# Translational energy of desorbed H₂ from the sticking of a thermal gas

On a monohydride Si(100) surface each occupied surface atom binds one hydrogen atom. Growth from silanes supplies this hydrogen, and desorption as H₂ frees the sites again. The problems below derive the mean translational energy of the departing H₂ from the sticking probability of arriving H₂.

**Conventions.** $T$ is the surface temperature and $T_g$ the translational temperature of the gas. $E=mv^2/2$ is the full translational energy of a molecule, $\theta$ its angle from the surface normal, and $n$ its internal state. Averages over desorbed molecules count molecules leaving per unit time, at all angles. The hydrogen coverage is fixed and leaves some sites empty, so that sticking is possible.

At each **Predict** prompt, cover the lines below it and write down your own next step.

## Problem 1. What energies strike the surface?

An ideal gas has number density $N$ and a Maxwell velocity distribution at $T_g$. Find the energy distribution of the molecules that strike the surface, and their mean energy.

### Solution

The Maxwell density in velocity space is

$$f(v)=\left(\frac{m}{2\pi k_BT_g}\right)^{3/2}e^{-mv^2/2k_BT_g}.$$

**Predict:** which factor turns this density into a flux onto the surface?

It is the normal velocity $v\cos\theta$. The flux from the solid angle $d\Omega$ with speeds in $dv$ is

$$d\Phi=N\,v\cos\theta\,f(v)\,v^2\,dv\,d\Omega .$$

Angle and speed separate. The normalised angular weight is $\cos\theta\,d\Omega/\pi$, because $\int\cos\theta\,d\Omega=\pi$ over the hemisphere. With $v^3dv=2E\,dE/m^2$, the speed part is proportional to $E\,e^{-E/k_BT_g}dE$. Since $\int_0^\infty E\,e^{-E/k_BT_g}dE=(k_BT_g)^2$, the normalised distribution is

$$\phi(E;T_g)=\frac{E\,e^{-E/k_BT_g}}{(k_BT_g)^2}.$$

Its mean is

$$\int_0^\infty E\,\phi\,dE=\frac{2(k_BT_g)^3}{(k_BT_g)^2}=2k_BT_g .$$

The mean in the gas volume is $\tfrac32k_BT_g$. The flux mean is higher by $\tfrac12k_BT_g$ because the factor $v\cos\theta$ favours fast molecules.

## Problem 2. What energies leave the surface?

Let $S_n(E,\Omega;T)$ be the probability that a molecule in internal state $n$ sticks when it arrives with energy $E$ from direction $\Omega$. Express the energy distribution of desorbed molecules through $S_n$.

Use these premises:

- Every incident molecule either scatters or sticks.
- Scattering obeys detailed balance when gas and surface are in equilibrium at $T$.
- The adsorbed layer stays in equilibrium at $T$ when the gas is removed, with the same coverage, and its desorption does not depend on the gas.

### Solution

Start with gas and surface in equilibrium at $T$. Let $a$ be an incoming molecular state and $\tilde a$ the outgoing state with all motion reversed. The two have equal energy and equal normal speed, so the total outgoing flux in $\tilde a$ equals the incoming flux $F_a$.

**Predict:** the outgoing flux has a scattered and a desorbed part. How large is the scattered part?

Detailed balance equates the rate of scattering from an incoming $b$ into $\tilde a$ with the rate from an incoming $a$ into $\tilde b$. Sum over all $b$. The left side becomes the whole scattered flux into $\tilde a$. The right side becomes the flux that arrives in $a$ and does not stick, $F_a(1-S_a)$. The remainder of the outgoing flux is desorption:

$$F_a-F_a(1-S_a)=F_aS_a .$$

By the third premise this desorption flux persists in vacuum.

Now average over what is not observed. Let $p_n(T)$ be the equilibrium populations of the internal states, and define

$$s(E;T)=\sum_n p_n(T)\int S_n(E,\Omega;T)\,\frac{\cos\theta\,d\Omega}{\pi}.$$

Reversal maps the internal states onto states of equal energy and equal population, so the sum over $n$ covers the outgoing states too. The energy distribution of desorbed molecules is therefore

$$P(E)=\frac{E\,e^{-E/k_BT}\,s(E;T)}{\int_0^\infty E'e^{-E'/k_BT}\,s(E';T)\,dE'} .$$

If $s$ does not depend on $E$, it cancels and the mean energy is $2k_BT$.

## Problem 3. Can a temperature derivative replace the full sticking curve?

Suppose that $s(E;T)$ is unknown, but that the sticking probability averaged over a thermal flux is known for gas temperatures near $T$:

$$\bar S(T_g;T)=\int_0^\infty \phi(E;T_g)\,s(E;T)\,dE .$$

The surface temperature and the internal-state populations stay at their values for $T$ while $T_g$ varies. Find the mean energy $\langle E\rangle$ of desorbed molecules.

### Solution

Write $\beta=1/k_BT_g$ and

$$J(\beta)=\int_0^\infty E\,e^{-\beta E}s(E;T)\,dE,\qquad \bar S=\beta^2J(\beta).$$

**Predict:** what does a derivative with respect to $\beta$ do under the integral $J$?

It brings down a factor $-E$. Since $s$ is held fixed,

$$-\frac{d\ln J}{d\beta}=\frac{\int_0^\infty E^2e^{-\beta E}s\,dE}{\int_0^\infty E\,e^{-\beta E}s\,dE}.$$

At $T_g=T$ the right side is the mean of $E$ over $P(E)$. Insert $\ln J=\ln\bar S-2\ln\beta$:

$$\langle E\rangle=\left[\frac{2}{\beta}-\frac{\partial\ln\bar S}{\partial\beta}\right]_{T_g=T}.$$

Because $d\beta/dT_g=-1/(k_BT_g^2)$, the derivative converts as $\partial/\partial\beta=-k_BT_g^2\,\partial/\partial T_g$. Hence

$$\boxed{\langle E\rangle=2k_BT+k_BT^2\left.\frac{\partial\ln\bar S(T_g;T)}{\partial T_g}\right|_{T_g=T}}$$

A factor in $\bar S$ that does not depend on $T_g$ drops out, so relative sticking probabilities suffice. The sign of the slope tells whether the desorbed molecules carry more or less than $2k_BT$.

## Problem 4. What does one barrier do?

A molecule sticks with probability $A$ if its normal energy $E\cos^2\theta$ exceeds a barrier $B$, and scatters otherwise. $A$ does not depend on the molecule's motion. Find $\bar S$ and $\langle E\rangle$, and check the latter against $P(E)$.

### Solution

With $\mu=\cos\theta$, the angular weight integrated over azimuth is $2\mu\,d\mu$. For $E>B$,

$$s(E)=A\int_{\sqrt{B/E}}^{1}2\mu\,d\mu=A\left(1-\frac BE\right),$$

and $s=0$ for $E\le B$. The thermal average is

$$\bar S=\frac{A}{(k_BT_g)^2}\int_B^\infty(E-B)\,e^{-E/k_BT_g}\,dE=A\,e^{-B/k_BT_g}.$$

**Predict:** what does the boxed formula give?

Since $\partial\ln\bar S/\partial T_g=B/(k_BT_g^2)$,

$$\langle E\rangle=2k_BT+B .$$

The direct route uses

$$P(E)=\frac{(E-B)\,e^{-(E-B)/k_BT}}{(k_BT)^2},\qquad E>B .$$

This is the distribution of Problem 1 shifted upward by $B$, so its mean is again $2k_BT+B$.

The energy also splits by direction. The normal energy $E_z$ has the flux distribution $e^{-E_z/k_BT}$ above $B$, with mean $B+k_BT$. The two parallel motions are unaffected by the barrier and contribute $k_BT$ together.

## Problem 5. What if the surface helps?

Let the barrier depend on the internal state of the molecule and on the configuration of the surface atoms. Label each combination a channel $i$, with barrier $B_i$ and excitation energy $u_i$. The energy $u_i$ is the sum of the molecule's internal energy and the surface distortion energy. All channels have equal statistical weight and the same $A$, which does not depend on temperature. The surface configuration does not change during the collision.

Find $\langle E\rangle$. Then find what the formula would return if gas, internal states and surface were all heated together.

### Solution

The channel populations are

$$p_i(T)=\frac{e^{-u_i/k_BT}}{Z(T)},\qquad Z(T)=\sum_j e^{-u_j/k_BT}.$$

By Problem 4, each channel contributes an exponential:

$$\bar S(T_g;T)=A\sum_i p_i(T)\,e^{-B_i/k_BT_g}.$$

**Predict:** which energies does a derivative with respect to $T_g$ alone bring down?

It brings down the barriers $B_i$ and leaves the $u_i$ untouched. At $T_g=T$,

$$k_BT^2\frac{\partial\ln\bar S}{\partial T_g}=\sum_iw_iB_i\equiv\langle B\rangle_w,\qquad w_i=\frac{e^{-(u_i+B_i)/k_BT}}{\sum_je^{-(u_j+B_j)/k_BT}} .$$

The weight $w_i$ is the share of channel $i$ in the sticking flux. The mean translational energy is

$$\langle E\rangle=2k_BT+\langle B\rangle_w .$$

Now set $T_g=T$ first and differentiate afterwards. Then

$$\ln\bar S(T;T)=\ln A+\ln\sum_ie^{-(u_i+B_i)/k_BT}-\ln Z(T),$$

$$k_BT^2\,\frac{d\ln\bar S(T;T)}{dT}=\langle B\rangle_w+\langle u\rangle_w-\langle u\rangle_p ,$$

where $\langle u\rangle_p=\sum_ip_iu_i$. Joint heating therefore adds $\langle u\rangle_w-\langle u\rangle_p$, the excess excitation energy of the combinations that stick. This term belongs to the molecule's internal energy and the surface distortion energy, not to translation.

## Problem 6. H₂ from a model of monohydride Si(100) at 780 K

Apply the result to a model surface at 780 K. The surface site is either relaxed or distorted, with an assumed distortion energy of 0.6 eV. The molecule is in vibrational state $v=0$ or $v=1$, with an assumed vibrational quantum of 0.5 eV. Rotational populations are the same in both vibrational states, and the barriers do not depend on rotation, so rotation sums out. The premises of Problem 5 hold, with these assumed barriers:

| Channel | $u_i$ (eV) | assumed $B_i$ (eV) |
|---|---|---|
| relaxed, $v=0$ | 0 | 0.9 |
| relaxed, $v=1$ | 0.5 | 0.5 |
| distorted, $v=0$ | 0.6 | 0.05 |
| distorted, $v=1$ | 1.10 | 0.02 |

Find the mean translational energy of desorbed H₂ from the channel weights. Repeat the evaluation from sticking probabilities at two gas temperatures, 20 K below and above $T$. Finally, find the error made by heating everything together.

### Solution

**Predict:** which channel dominates, the one with no excitation energy or the one with a low barrier?

The weight depends on the sum $u_i+B_i$. The smallest sum belongs to the distorted site with $v=0$. The shares of the sticking flux at $T_g=T$ are:

| Channel | $u_i+B_i$ (eV) | share $w_i$ (%) |
|---|---|---|
| relaxed, $v=0$ | 0.9 | 2.35 |
| relaxed, $v=1$ | 1 | 0.531 |
| distorted, $v=0$ | 0.650 | 97.0 |
| distorted, $v=1$ | 1.12 | 0.0891 |

**From the weights.** The mean barrier is $\langle B\rangle_w=$ 0.0724 eV, and $2k_BT=$ 0.134 eV. The sum is

$$\langle E\rangle=2k_BT+\langle B\rangle_w,$$

which equals **0.207 eV**. A flux without any barrier would have this mean energy at the temperature $\langle E\rangle/2k_B=$ 1200 K.

**From two sticking probabilities.** Keep the surface and the internal-state populations at 780 K and change $T_g$ alone. The model gives:

| $T_g$ (K) | $\bar S/A$ |
|---|---|
| 760 | 6.32712 × 10⁻⁵ |
| 800 | 6.68733 × 10⁻⁵ |

Replace the derivative by the difference quotient:

$$k_BT^2\,\frac{\ln(\bar S_2/\bar S_1)}{T_{g,2}-T_{g,1}} .$$

This evaluates to 0.0726 eV. Adding $2k_BT$ gives $\langle E\rangle\approx$ 0.207 eV. The constant $A$ has cancelled in the ratio.

**Predict:** will joint heating of gas, molecule and surface give a larger or a smaller value?

In this model the sticking combinations carry a mean excitation energy $\langle u\rangle_w=$ 0.586 eV, against an equilibrium mean $\langle u\rangle_p=$ 3.74 × 10⁻⁴ eV. Using the joint derivative in the boxed formula would return 0.792 eV. The difference of 0.585 eV is the excess vibrational and distortion energy, wrongly counted as translation.

The two curves cross at 780 K, but the one for joint heating is much steeper. Both show $\bar S/A$ of the model on a logarithmic scale against the gas temperature, with the surface and the internal-state populations either held at 780 K or heated along with the gas. Only the slope of the flatter curve at the crossing belongs in the boxed formula.

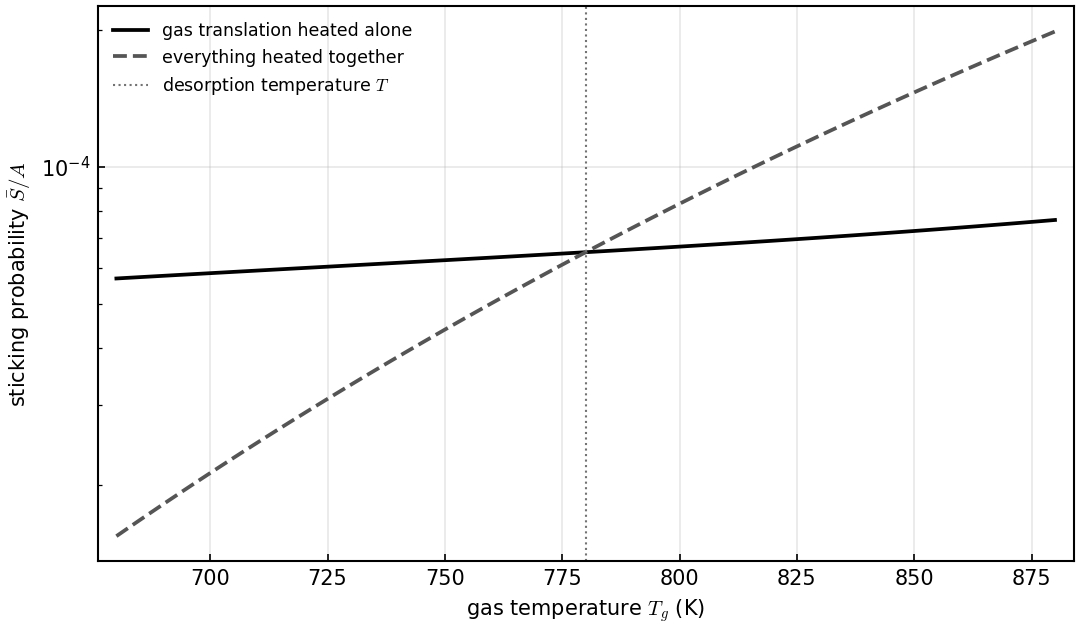

The model thus combines sticking that rises steeply under joint heating with desorbed molecules whose translational energy exceeds $2k_BT$ by 0.0724 eV. Detailed balance links that excess to the slope of $\ln\bar S$ with gas temperature, taken at fixed surface temperature and fixed internal-state populations.